APPENDIX: THERMAL CONDUCTIVITY AT ZERO SPECIES FLUX, SHOWN ON TWO SADDLE POINTS

1. General statement

Let J_E and J_a (a = 1, …, n) be the x components of the volume-integrated energy and particle-number currents of an isotropic system without magnetic field. The n species currents are independent, and all currents average to zero in equilibrium. The Green-Kubo coefficients are

L_AB = (1/(V kB)) ∫₀^∞ ⟨J_A(t) J_B(0)⟩ dt, with L_AB = L_BA.

The flux densities obey j_A = Σ_B L_AB X_B with X_E = d(1/T)/dx and X_a = −d(μ_a/T)/dx. Let M collect the species indices, and let L_MM be invertible. Zero species flux requires X_M = −(L_MM)⁻¹ L_ME X_E. Since X_E = −(1/T²) dT/dx, Fourier's law j_E = −κ dT/dx gives

κ = (1/T²) [L_EE − L_EM (L_MM)⁻¹ L_ME].

Now replace J_E by J_E′ = J_E + Σ_a c_a J_a with constants c_a, collected in the column c. Then

L′_EM = L_EM + cᵀ L_MM,
L′_EE = L_EE + L_EM c + cᵀ L_ME + cᵀ L_MM c.

The product L′_EM (L_MM)⁻¹ L′_ME exceeds L_EM (L_MM)⁻¹ L_ME by the same three terms that L′_EE has gained. They cancel, and κ is unchanged. A new energy zero for species a is one such shift. Subtracting its partial enthalpy h_a, evaluated in the reference state, is another, with c_a = −h_a.

2. The model

Take a model memory oxide: a rigid host at rest and one neutral mobile species, oxygen interstitials that do not interact. With the host as reference frame, n = 1. The cells are cubes of edge a. An interstitial moves to the next cell along x over one of two saddle points, with energies ε₁ and ε₂ measured from the site energy. It takes ε_k from the heat bath of the cell it leaves and releases ε_k in the cell it enters. No other process carries energy. A cell at temperature T and chemical potential μ emits interstitials over saddle k, in each of the two directions, at the rate

w_k = ν exp[(μ − ε_k)/(kB T)], with constant ν.

Write W = w₁ + w₂.

3. Green-Kubo solution

Every cell emits equally to the left and to the right, so whatever the present state, the expected later total current is zero. The correlation functions therefore consist of the contribution of each hop with itself. Count the hops over saddle k on all N bonds along x together, in equilibrium. Each hop goes to the right or to the left with equal probability, whatever hops came before. The total number to the right minus the total number to the left therefore has a variance equal to the expected number of hops, 2 N w_k t after time t. Half of this variance per unit time, N w_k, is the time integral from 0 to ∞, which is w_k per bond. A hop contributes displacement a, and there is one bond per volume a³, so

L_MM = W/(kB a),
L_EM = (w₁ε₁ + w₂ε₂)/(kB a),
L_EE = (w₁ε₁² + w₂ε₂²)/(kB a).

Inserting these into the general formula gives

κ = w₁ w₂ (ε₁ − ε₂)² / (kB T² a W).

Only the difference of the saddle energies enters beside the rates. A change of energy zero shifts μ and ε_k together and leaves w_k as it was.

4. Direct solution

The same κ follows without correlation functions. Let two neighbouring cells have temperatures T_h and T_c. Zero net particle current means that both emit at the same total rate W towards each other. The mean energy carried per hop is

ε̄(T) = [ε₁ exp(−ε₁/(kB T)) + ε₂ exp(−ε₂/(kB T))] / [exp(−ε₁/(kB T)) + exp(−ε₂/(kB T))],

so the energy current through the bond is I_E = W [ε̄(T_h) − ε̄(T_c)]. A constant added to both saddle energies cancels here at any temperature difference. For a small difference, κ = (W/a) dε̄/dT. With

dε̄/dT = w₁ w₂ (ε₁ − ε₂)² / (W² kB T²)

this is the result of section 3.

5. Numbers

At T = 1000 K, take the assumed parameters a = 0.5 nm, ν = 10¹³ s⁻¹, ε₁ = 0.2 eV, ε₂ = 0.4 eV and μ = −0.1 eV. They give W = 3.38 × 10¹¹ s⁻¹, ε̄ = 0.218 eV and κ = 0.00409 W/(m K).

The two parts of κ for three choices of c, in W/(m K) and rounded separately, are:

c = 0: L_EE/T² = 0.06373; L_EM²/(L_MM T²) = 0.05964; difference 0.00409.

c = 0.5 eV: L′_EE/T² = 0.65155; L′_EM²/(L_MM T²) = 0.64746; difference 0.00409.

c = −ε̄: L′_EE/T² = 0.00409; L′_EM²/(L_MM T²) = 0; difference 0.00409.

Each part depends on c; the difference does not. The last choice removes the cross coefficient, so κ is then the energy-energy term alone.

How can both parts of κ vary with c while κ itself does not? The two parts and their difference are plotted against c at T = 1000 K, with a, ν, ε₁, ε₂ and μ held at the values above. Both parts follow parabolas with their minimum at c = −ε̄, one lying above the other by the same κ = 0.00409 W/(m K) at every c, so the difference is a horizontal line.

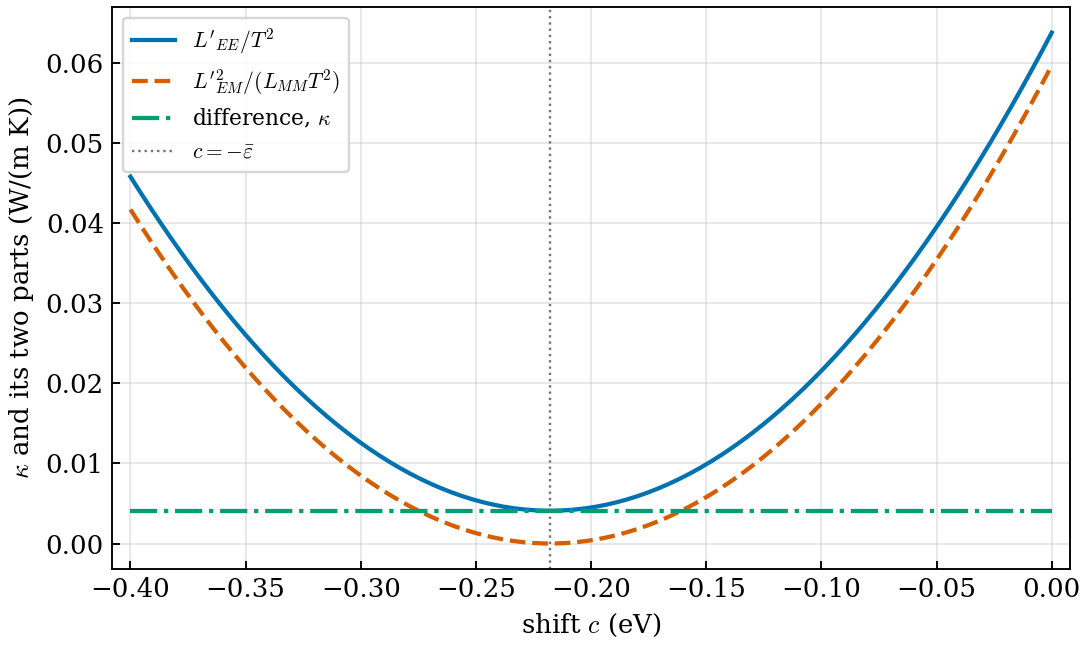

For the direct solution, let the cells differ by 10 K, centred on T, with the common emission rate W kept at the value above. The ratio I_E/(a (T_h − T_c)) is 0.00409 W/(m K), which agrees with κ within 1/1000.